You can get the missing coupling of curve C from the height of its left end, plus one look at which way it bends. The curves give the energy of a massless electron near a point nucleus, in a relativistic model that keeps terms up to second order in the coupling $\gamma=Z/c$ ($Z$ is the nuclear charge, $c\approx137$). The electron is a wave packet very broad in $\ln p$, where $p$ is momentum, and $s$ says how fast its phase turns.

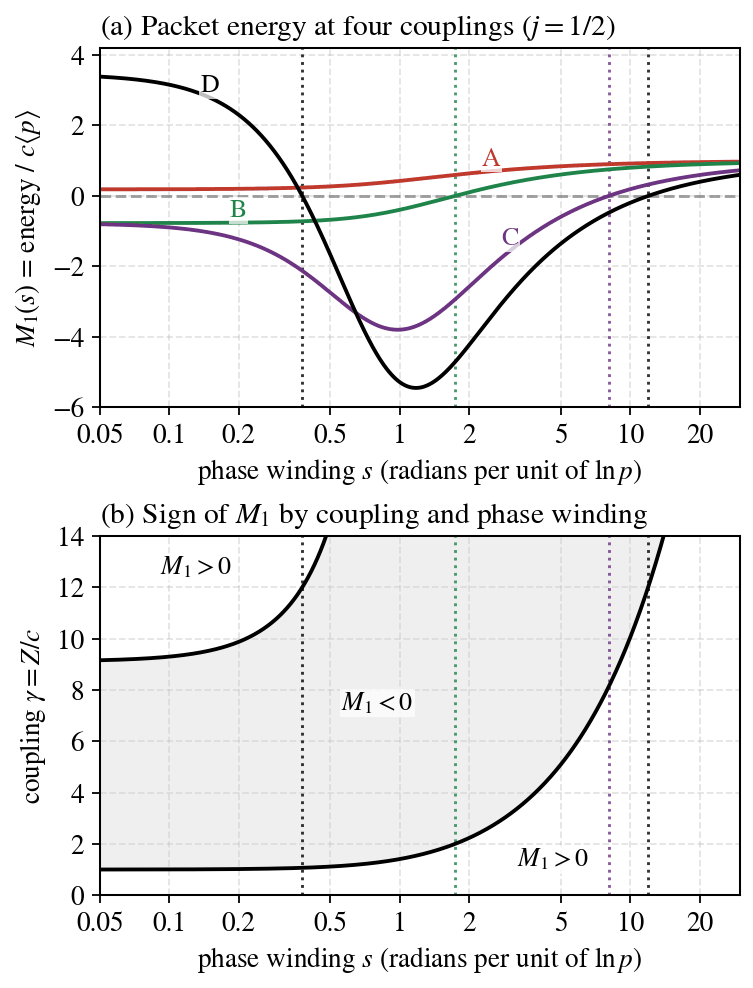

**Step 1: use the left end.** Attraction lowers the energy in proportion to $\gamma$. Mixing with negative-energy states pushes it back up in proportion to $\gamma^2$. For very small $s$ the model gives

$$M_1\approx 1-1.10\,\gamma+0.109\,\gamma^2 .$$

In panel (a), C starts at about $-0.8$. Put that in and solve:

$$\gamma=\frac{1.10\pm\sqrt{1.10^2-4(0.109)(1.8)}}{2(0.109)}\approx 2\ \text{or}\ 8 .$$

Both roots are genuine. That is why the green and purple curves start at nearly the same height: a weak pull with little push-back can give the same total as a strong pull with a lot.

**Step 2: let the bend choose.** At $s=1$ the two coefficients have shrunk, from 1.10 to 0.73 and from 0.109 to 0.017. The push-back has lost far more of its strength than the attraction. Now test each candidate between the left end and $s=1$:

| $\gamma$ | attraction lost | push-back lost | so the curve |
|---|---|---|---|
| 2 | 0.7 | 0.4 | rises by about 0.4 |
| 8 | 3.0 | 5.9 | falls by about 2.9 |

Follow the purple curve from the left edge to $s=1$ and you have your decision.

**Step 3: sharpen the number.** Find where C crosses zero and follow its purple dotted line down into panel (b). It leaves the grey region through the lower black boundary, and the height of that point on the left-hand axis is your $\gamma$.

There is also a shortcut. At large $s$ the push-back is negligible and $M_1\approx1-\gamma/s$, so the curve crosses zero at $s\approx\gamma$. For a strong coupling you can therefore read $\gamma$ straight off the *horizontal* axis of panel (a). For B the crossing comes too early for this to work well: it would give about 1.7, while the boundary in panel (b) gives 2.

Don't look for C's nucleus in the periodic table, by the way: $\gamma\approx8$ means $Z\approx1100$.

To check that you've got the method, try D. It crosses zero twice, so you get two dotted lines and two boundaries, but both readings must give the same coupling. What is it?